# Missing rotational levels as a bound on symmetrisation violation for nuclei

## Question

A linear, centrosymmetric molecule contains two identical nuclei of spin 0.

- (a) Show that exchange symmetry divides the molecules into two species that do not interconvert.
- (b) Find the rotational levels that the symmetrisation postulate removes.
- (c) Find the positions and rotational factors of the lines that these levels would give.
- (d) Find the level populations in each species.
- (e) Turn the absence of such a line into an upper bound on the fraction of antisymmetric molecules.
- (f) Evaluate the bound for a combination band of a model of $^{12}\mathrm{C}^{16}\mathrm{O}_2$.

## Premises and conventions

The two nuclei carry the labels 1 and 2, and the unitary operator $P_{12}$ exchanges their coordinates. A nucleus of spin 0 has a single spin state, so the exchange acts on positions. For such nuclei the symmetrisation postulate reads $P_{12}\Psi=+\Psi$. The postulate is the statement under test and is not assumed: the state space contains functions of either symmetry.

**A1, identity.** Every observable commutes with $P_{12}$. This includes the molecular Hamiltonian and the couplings to light and to collision partners. Collisions do not transfer nuclei between molecules, so the pair stays in its molecule.

**A2, molecule.** The molecule is a diatomic $\mathrm{X}_2$ or a linear triatomic XYX. Its states are products of four factors: an electronic $\Sigma$ function taken at the equilibrium geometry, a harmonic vibrational function without angular momentum about the axis, a rigid-rotor function $Y_{NM}$, and an electron-spin function quantised along a laboratory axis. The rotational energy is $hcBN(N+1)$, with one constant $B$ for each vibrational level.

**A3, gas.** The gas is ideal, with temperature $T$ and total number density $n$. Collisions bring each molecule to a Boltzmann distribution over the levels it can reach. The populations of excited vibrational and electronic levels are set to zero.

**A4, absorption.** Weak, linearly polarised light drives electric-dipole transitions at the golden-rule rate. The vibrational transition moment is independent of rotation. Lines have the Doppler shape, taken to first order in $v/c$, and the Beer–Lambert law holds over a uniform path of length $L$.

**A5, null reading.** At its predicted position, the line sought has a peak optical depth no greater than a detection limit $\tau_{\min}$.

Formulas are in SI units, and $\tilde\nu=\omega/2\pi c$ is the wavenumber. The optical depth $\tau$ is defined by the transmission $e^{-\tau}$. A line strength is the absorption cross-section integrated over wavenumber, counted per molecule of the species that absorbs. Levels and lines with $P_{12}=-1$ are called forbidden, and those with $P_{12}=+1$ allowed.

## (a) Two separate species

**Step 1. No observable connects the two symmetries.** Two exchanges restore the original state, so $P_{12}^2=1$. Being unitary as well, $P_{12}$ is Hermitian, with eigenvalues $\pm1$ and projectors

$$\Pi_\pm=\tfrac12(1\pm P_{12}),\qquad \Pi_++\Pi_-=1 .$$

Let $|+\rangle$ and $|-\rangle$ be any two states with these eigenvalues. By A1 an observable obeys $A=P_{12}AP_{12}$. Letting the two exchange operators act to the left and to the right gives

$$\langle+|A|-\rangle=\langle+|P_{12}AP_{12}|-\rangle=-\langle+|A|-\rangle .$$

The matrix element equals its own negative and therefore vanishes. This is the superselection rule:

$$\Pi_+A\Pi_-=0,\qquad A=\Pi_+A\Pi_++\Pi_-A\Pi_- . \tag{1}$$

**Step 2. Every state acts as a mixture.** Insert (1) into the expectation value for a density operator $\rho$ and use the cyclic property of the trace:

$$\mathrm{Tr}(\rho A)=\mathrm{Tr}(\Pi_+\rho\Pi_+A)+\mathrm{Tr}(\Pi_-\rho\Pi_-A).$$

The blocks $\Pi_\pm\rho\Pi_\mp$ have dropped out. For all predictions $\rho$ may thus be replaced by

$$\rho=(1-b)\rho_++b\rho_-,\qquad b\equiv\frac{\beta^2}{2}=\mathrm{Tr}(\Pi_-\rho), \tag{2}$$

where $\rho_\pm$ are density operators of unit trace within the two subspaces. Equation (2) defines the violation parameter $\beta^2/2$ as the probability that the pair is antisymmetric. The postulate is the case $b=0$. Expectation values are linear in $b$, and there is no interference term proportional to $\sqrt b$.

**Step 3. The weight is conserved.** Let $H$ and $\rho$ now include the radiation and the collision partners. The von Neumann equation and A1 give

$$\frac{db}{dt}=-\frac{i}{\hbar}\mathrm{Tr}\big(\Pi_-[H,\rho]\big)=-\frac{i}{\hbar}\mathrm{Tr}\big([\Pi_-,H]\rho\big)=0 . \tag{3}$$

Neither light nor collisions convert one symmetry into the other. The gas is a mixture of two species with fixed densities $(1-b)n$ and $bn$, and $b$ does not change with temperature. By (1) there is no line from a symmetric to an antisymmetric level. A violation must be sought in lines that join two antisymmetric levels.

## (b) The missing levels

**Step 4. Exchange reverses the molecular axis.** Let $\theta,\phi$ be the polar angles of the vector from nucleus 2 to nucleus 1, and define the body axes by

$$\begin{aligned}\mathbf e_x&=(\cos\theta\cos\phi,\ \cos\theta\sin\phi,\ -\sin\theta),\\ \mathbf e_y&=(-\sin\phi,\ \cos\phi,\ 0),\\ \mathbf e_z&=(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \cos\theta).\end{aligned}$$

The exchange reverses that vector, so $\theta\to\pi-\theta$ and $\phi\to\phi+\pi$. Substitution shows that $\mathbf e_x$ is unchanged, while $\mathbf e_y$ and $\mathbf e_z$ change sign.

Measure the positions of the electrons and of the central nucleus from the midpoint of nuclei 1 and 2. The exchange moves neither this midpoint nor these particles in the laboratory. Their body coordinates nevertheless change, because the axes do:

$$(x,y,z)\to(x,-y,-z). \tag{4}$$

**Step 5. The sign of each factor.** The four factors of A2 are treated in turn.

*Rotation.* The parity of the spherical harmonics gives

$$Y_{NM}(\pi-\theta,\phi+\pi)=(-1)^NY_{NM}(\theta,\phi).$$

*Electronic motion.* Inversion of all electron coordinates multiplies the electronic function by $g$, with $g=+1$ for a gerade and $g=-1$ for an ungerade term. The reflection $x\to-x$, in a plane containing the axis, multiplies it by $s$, with $s=\pm1$ for a $\Sigma^\pm$ term. The map (4) is the inversion followed by this reflection, so the factor is $gs$.

*Vibration.* The symmetric stretch, with quantum number $v_1$, depends on the distance $r$ between nuclei 1 and 2, which is unchanged. Let $(d_x,d_y,d_z)$ be the body coordinates of the central nucleus. A bending function without axial angular momentum, with quantum number $v_2$, depends on $d_x^2+d_y^2$, which (4) also leaves unchanged. The antisymmetric stretch is an oscillator function of $d_z$ with quantum number $v_3$. It is a Gaussian times a Hermite polynomial of degree $v_3$, so $d_z\to-d_z$ gives the factor $(-1)^{v_3}$. For a diatomic, put $v_3=0$.

*Electron spin.* This function refers to laboratory axes and is unaffected.

The product of the factors is

$$\boxed{P_{12}\Psi=gs\,(-1)^{v_3+N}\,\Psi .} \tag{5}$$

**Step 6. Alternate levels are removed.** Within one vibrational and electronic state the sign in (5) alternates with $N$, so the postulate removes every second level. For a singlet the total angular momentum $J$ equals $N$. As models of $^{16}\mathrm{O}_2$ and $^{12}\mathrm{C}^{16}\mathrm{O}_2$, take a diatomic and a linear XYX molecule with spin-0 nuclei and the assumed terms in the table.

| Model | Assumed state | $gs(-1)^{v_3}$ | Allowed | Forbidden |
|---|---|---|---|---|
| $^{16}\mathrm{O}_2$ | $X\,{}^3\Sigma_g^-$ | $-1$ | odd $N$ | even $N$ |
| $^{12}\mathrm{C}^{16}\mathrm{O}_2$ | $^1\Sigma_g^+$, $v_3=0$ | $+1$ | even $J$ | odd $J$ |
| $^{12}\mathrm{C}^{16}\mathrm{O}_2$ | $^1\Sigma_g^+$, $v_3=1$ | $-1$ | odd $J$ | even $J$ |

In the triplet, coupling the electron spin to $N$ forms combinations of states with the same $N$. All fine-structure components of an even $N$ are therefore forbidden together. By (1), any further interaction that obeys A1 mixes states of equal exchange symmetry and cannot restore a removed level.

## (c) The lines of the forbidden species

From here on the molecule is the $^1\Sigma_g^+$ triatomic. The band leads from the vibrational ground level to the combination level $(v_1,v_2,v_3)=(2,0,1)$.

**Step 7. Selection rule.** Both vibrational functions are invariant under rotation about the axis, so the transverse components of the dipole have zero matrix element between them. The laboratory dipole is unchanged by exchange while $\mathbf e_z$ reverses, so the axial component is odd in $d_z$. It may thus contain a term proportional to $d_z(r-r_e)^2$, with $r_e$ the equilibrium distance, and such a term connects the two levels. Call the axial transition moment $\mu$ and choose it real.

For light polarised along the laboratory polar axis, the operator acting on the rotor is $\mu\cos\theta$. The recurrence relation of the spherical harmonics is

$$\cos\theta\,Y_{JM}=a_{J+1,M}Y_{J+1,M}+a_{J,M}Y_{J-1,M},\qquad a_{J,M}^2=\frac{J^2-M^2}{4J^2-1}. \tag{6}$$

A lower level $J$ therefore absorbs to $J'=J+1$, the line R($J$), or to $J'=J-1$, the line P($J$). In either case $v_3$ and $J$ both change by one, so the sign (5) is conserved, as (1) requires. Lines from even $J$ belong to the symmetric species and lines from odd $J$ to the antisymmetric species. Both kinds obey the same dipole selection rule.

**Step 8. Rotational factors.** Sum the squared matrix elements over the $2J+1$ values of $M$, using $\sum_MM^2=J(J+1)(2J+1)/3$:

$$\sum_Ma_{J+1,M}^2=\frac{(J+1)^2-J(J+1)/3}{2J+3}=\frac{J+1}{3},$$

$$\sum_Ma_{J,M}^2=\frac{J^2-J(J+1)/3}{2J-1}=\frac J3 .$$

Introduce the running index $m=J+1$ for R($J$) and $m=-J$ for P($J$). With $\mu_{fi}$ the dipole matrix element between individual states, both results become

$$\sum_M|\mu_{fi}|^2=\frac{\mu^2|m|}{3}. \tag{7}$$

**Step 9. Positions.** Let $\tilde\nu_0$ be the band origin, and let $B''$ and $B'$ be the lower and upper rotational constants. In both branches $J'(J'+1)=m(m+1)$ and $J(J+1)=m(m-1)$. The difference of the level energies gives

$$\tilde\nu_m=\tilde\nu_0+(B'+B'')m+(B'-B'')m^2 . \tag{8}$$

One Hamiltonian and one dipole operator describe both species, so $\tilde\nu_0$, $B'$, $B''$ and $\mu$ are common to them. Since the mean of $(m-1)^2$ and $(m+1)^2$ is $m^2+1$, it follows from (8) that

$$\tilde\nu_m=\tfrac12(\tilde\nu_{m-1}+\tilde\nu_{m+1})-(B'-B''). \tag{9}$$

Within a branch, the two neighbours of a forbidden line are allowed lines. The allowed spectrum thus fixes the place to search, without any new parameter.

## (d) Populations

**Step 10. Each species has its own partition sum.** By (3), collisions redistribute molecules among the even levels and among the odd levels, but not between the two sets. Put $y=hcB''/k_BT$. By A3 the probability of one state $|J,M\rangle$ within its species is

$$w_J=\frac{e^{-yJ(J+1)}}{Q_\pm}, \tag{10}$$

with the upper sign for even $J$, the lower sign for odd $J$, and

$$Q_+=\sum_{J\ \mathrm{even}}(2J+1)e^{-yJ(J+1)},\qquad Q_-=\sum_{J\ \mathrm{odd}}(2J+1)e^{-yJ(J+1)} . \tag{11}$$

The density of molecules in one forbidden state is $bnw_J$. Summing over odd $J$ and over $M$ returns $bn$, as (2) demands. With the sum over all levels in the denominator, the total would be $bnQ_-/(Q_++Q_-)$, which contradicts (2). The forbidden levels must therefore be normalised with $Q_-$.

**Step 11. The sum of the two partition sums.** Put $x=J+\tfrac12$, so that $J(J+1)=x^2-\tfrac14$. Then $Q_++Q_-$ is $e^{y/4}$ times the sum of $f(x)=2xe^{-yx^2}$ over the positive half-integers. For small $y$ the midpoint form of the Euler–Maclaurin formula gives this sum as $\int_0^\infty f\,dx+f'(0)/24+O(y)$. The integral is $1/y$ and $f'(0)=2$, so

$$Q_++Q_-=e^{y/4}\left[\frac1y+\frac1{12}+O(y)\right]=\frac1y+\frac13+O(y). \tag{12}$$

**Step 12. Their difference.** At $x=J+\tfrac12$ one has $(-1)^J(2J+1)=2x\sin\pi x$. This function is even in $x$, so the sum may be extended over all half-integers and halved:

$$Q_+-Q_-=e^{y/4}\sum_{x\in\mathbb Z+1/2}x\sin(\pi x)\,e^{-yx^2}.$$

The summand is smooth and decays as a Gaussian, so Poisson's summation formula applies. It turns the sum into

$$\sum_{k\in\mathbb Z}(-1)^k\int_{-\infty}^{\infty}x\sin(\pi x)\cos(2\pi kx)\,e^{-yx^2}dx .$$

Differentiating the Fourier transform of a Gaussian with respect to its argument gives

$$G(j)\equiv\int_{-\infty}^{\infty}x\sin(j\pi x)\,e^{-yx^2}dx=\frac j2\left(\frac\pi y\right)^{3/2}e^{-j^2\pi^2/4y}.$$

By the product formula for sine and cosine, the $k$th integral is $\tfrac12[G(2k+1)-G(2k-1)]$. Shifting $k$ by one in the second term shows that the two terms contribute equally. Since $G$ is odd, the terms $k$ and $-k-1$ are then equal as well, and

$$Q_+-Q_-=e^{y/4}\left(\frac\pi y\right)^{3/2}\sum_{k=0}^\infty(-1)^k(2k+1)\,e^{-(2k+1)^2\pi^2/4y}.$$

For $y<1$ the ratio of successive terms is at most $3e^{-2\pi^2}$ in magnitude. The series alternates with decreasing terms, so it is positive and bounded by its first term:

$$0<Q_+-Q_-<e^{y/4}\left(\frac\pi y\right)^{3/2}e^{-\pi^2/4y}. \tag{13}$$

As $y\to0$ this bound vanishes faster than any power of $y$. Together with (12) it gives

$$Q_\pm=\frac1{2y}+\frac16+O(y). \tag{14}$$

## (e) The bound

**Step 13. Line strength.** For a field $E_0\cos\omega t$, the golden rule gives the transition rate

$$W=\frac{\pi E_0^2}{2\hbar^2}|\mu_{fi}|^2\,\delta(\omega-\omega_{fi}).$$

The cross-section is the absorbed power $\hbar\omega W$ divided by the intensity $\tfrac12\varepsilon_0cE_0^2$:

$$\sigma=\frac{\pi\omega}{\varepsilon_0c\hbar}|\mu_{fi}|^2\,\delta(\omega-\omega_{fi}).$$

Integration with $d\tilde\nu=d\omega/2\pi c$ gives $2\pi^2\tilde\nu_m|\mu_{fi}|^2/\varepsilon_0hc$. By A3 the upper level is empty, so there is no stimulated emission to subtract. Weight each lower state with (10) and sum over $M$ with (7):

$$S_\pm(m)=\frac{2\pi^2\tilde\nu_m\mu^2}{3\varepsilon_0hc}\,|m|\,\frac{e^{-yJ(J+1)}}{Q_\pm}. \tag{15}$$

The quantity $S_-$ is the strength that the line would have in a gas made entirely of antisymmetric molecules. It contains no factor $b$, which enters through the density of absorbers.

**Step 14. Peak optical depth.** A molecule with velocity component $v$ along the beam absorbs at $\tilde\nu_m(1+v/c)$. For molecular mass $\mathcal M$, the Maxwell distribution of $v$ is $e^{-v^2/u^2}/(\sqrt\pi\,u)$, with $u=\sqrt{2k_BT/\mathcal M}$. Changing the variable from $v$ to $\tilde\nu$ gives the profile of unit area

$$\varphi(\tilde\nu)=\frac{1}{\sqrt\pi\,\Delta}\exp\left[-\frac{(\tilde\nu-\tilde\nu_m)^2}{\Delta^2}\right],\qquad \Delta=\frac{\tilde\nu_mu}{c}. \tag{16}$$

Here $\Delta$ is the half-width at $1/e$ of the maximum. By the Beer–Lambert law the optical depth is the product of absorber density, path, line strength and profile. At the centres of a forbidden and of an allowed line, each with its own $\Delta$, it is

$$\tau_-=\frac{bnLS_-}{\sqrt\pi\,\Delta},\qquad \tau_+=\frac{(1-b)nLS_+}{\sqrt\pi\,\Delta}. \tag{17}$$

**Step 15. The inequality.** Express the detection limit as a line strength per molecule of the whole gas:

$$S_{\min}=\frac{\sqrt\pi\,\Delta\,\tau_{\min}}{nL}. \tag{18}$$

By (17), the null reading $\tau_-\le\tau_{\min}$ of A5 is equivalent to $bS_-\le S_{\min}$. Hence, under A1–A5,

$$\boxed{\frac{\beta^2}{2}\le\frac{S_{\min}}{S_-}=\frac{3\varepsilon_0h\,u\,Q_-\,\tau_{\min}}{2\pi^{3/2}\,nL\,\mu^2\,|m|}\;e^{yJ(J+1)},\qquad J\ \text{odd}.} \tag{19}$$

The bound is the detection limit divided by the line strength computed with the partition sum of the forbidden levels. The wavenumber has cancelled, because both $S_-$ and $\Delta$ are proportional to it.

**Step 16. Calibration against an allowed line.** Take an allowed line with indexes $J_a$ and $m_a$, and refer its peak depth $\tau_+$ to the same column $nL$. In the ratio of the two expressions (17), the transition moment, the column and the thermal speed cancel:

$$\frac{\tau_-}{\tau_+}=\frac{b}{1-b}\,\kappa,\qquad \kappa=\frac{|m|}{|m_a|}\,\frac{Q_+}{Q_-}\,e^{-y[J(J+1)-J_a(J_a+1)]}. \tag{20}$$

With $\eta=\tau_{\min}/(\kappa\tau_+)$, the null reading gives $b/(1-b)\le\eta$. Solving for $b$ gives $\beta^2/2\le\eta/(1+\eta)$, a form of (19) that needs no value of $\mu$.

**Step 17. The best line.** At fixed $\tau_{\min}$, the bound (19) is tightest where $|m|e^{-yJ(J+1)}$ is largest. For a given $J$ the R line is the better one, since $J+1>J$. Going from R($J$) to the next forbidden line R($J+2$) multiplies this quantity by

$$t(J)=\frac{J+3}{J+1}\,e^{-y(4J+6)}. \tag{21}$$

Both factors decrease with $J$. The best line is therefore the one with the first odd $J$ for which $t(J)<1$.

## (f) Numerical illustration

**Data.** The model of $^{12}\mathrm{C}^{16}\mathrm{O}_2$ has the given mass $\mathcal M=$ 44 amu and the following assumed parameters:

- band origin $\tilde\nu_0=$ 5000 cm⁻¹, which corresponds to a wavelength of 2000 nm;
- rotational constants $B''=$ 0.39 cm⁻¹ and $B'=$ 0.387 cm⁻¹;
- transition moment $\mu=$ 0.004 debye.

The gas is at $T=$ 300 K and pressure $p=$ 200 Pa, and the path is $L=$ 100 m. Suppose that no line is found at a detection limit $\tau_{\min}=$ 1.0 × 10⁻⁷.

**Partition sum.** The rotational parameter is $y=$ 0.001870. Direct summation of (11) gives $Q_-=$ 267.49, and the expansion (14) gives 267.49. The upper bound (13) on $Q_+-Q_-$ has the decimal logarithm -568.1, so $Q_+$ and $Q_-$ agree in all printed figures.

**Choice of line.** Equation (21) gives $t(13)=$ 1.025 and $t(15)=$ 0.994. The best forbidden line is thus R(15), with $m=16$. Equation (8) places it and its neighbours as follows.

| Line | Species | $m$ | Wavenumber in cm⁻¹ |
|---|---|---|---|
| R(14) | symmetric | 15 | 5010.980 |
| R(15) | antisymmetric | 16 | 5011.664 |
| R(16) | symmetric | 17 | 5012.342 |

**Width.** The thermal speed is $u=$ 337 m/s, and (16) gives $\Delta=$ 0.00563 cm⁻¹. The nearer allowed line, R(16), lies at a distance of 120 times its own width $\Delta$. With the profile (16), the two neighbours together contribute less than $\tau_{\min}$ at the position of R(15).

**Strength.** The level $J=15$ holds the fraction $(2J+1)w_J=$ 0.0740 of the antisymmetric species. Equation (15) gives $S_-=$ 1.27 × 10⁻²¹ cm per molecule. With R(16) as the reference, (20) gives $\kappa=$ 0.9992, so the two lines have peak cross-sections within one percent of each other, each counted per molecule of its own species.

**Detection limit.** The density is $n=p/k_BT=$ 4.83 × 10¹⁶ cm⁻³. By (17), a gas made entirely of antisymmetric molecules would have the peak optical depth 61.7 in R(15). By (18), the detection limit is $S_{\min}=$ 2.07 × 10⁻³⁰ cm per molecule.

**Result.** For this model and the supposed null reading, (19) gives

**$\beta^2/2\le S_{\min}/S_-=$ 1.6 × 10⁻⁹.**

The density of molecules with an antisymmetric pair of nuclei is then at most 7.8 × 10⁷ cm⁻³.

The bound has a shallow minimum of 1.6 × 10⁻⁹ at R(15), and every forbidden line from R(5) to R(29) comes within a factor of two of it. The curves show (19) for both branches at $T=$ 300 K, $p=$ 200 Pa, $L=$ 100 m and $\tau_{\min}=$ 1.0 × 10⁻⁷, drawn for continuous $J$, although only odd $J$ gives a forbidden line. The bound weakens at low $J$ because the rotational factor $|m|$ is small, and at high $J$ because the Boltzmann factor empties the levels.

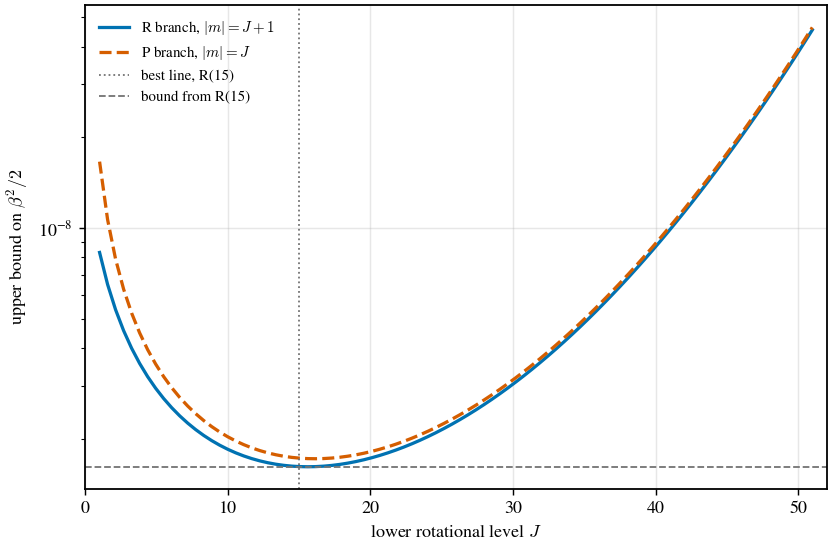

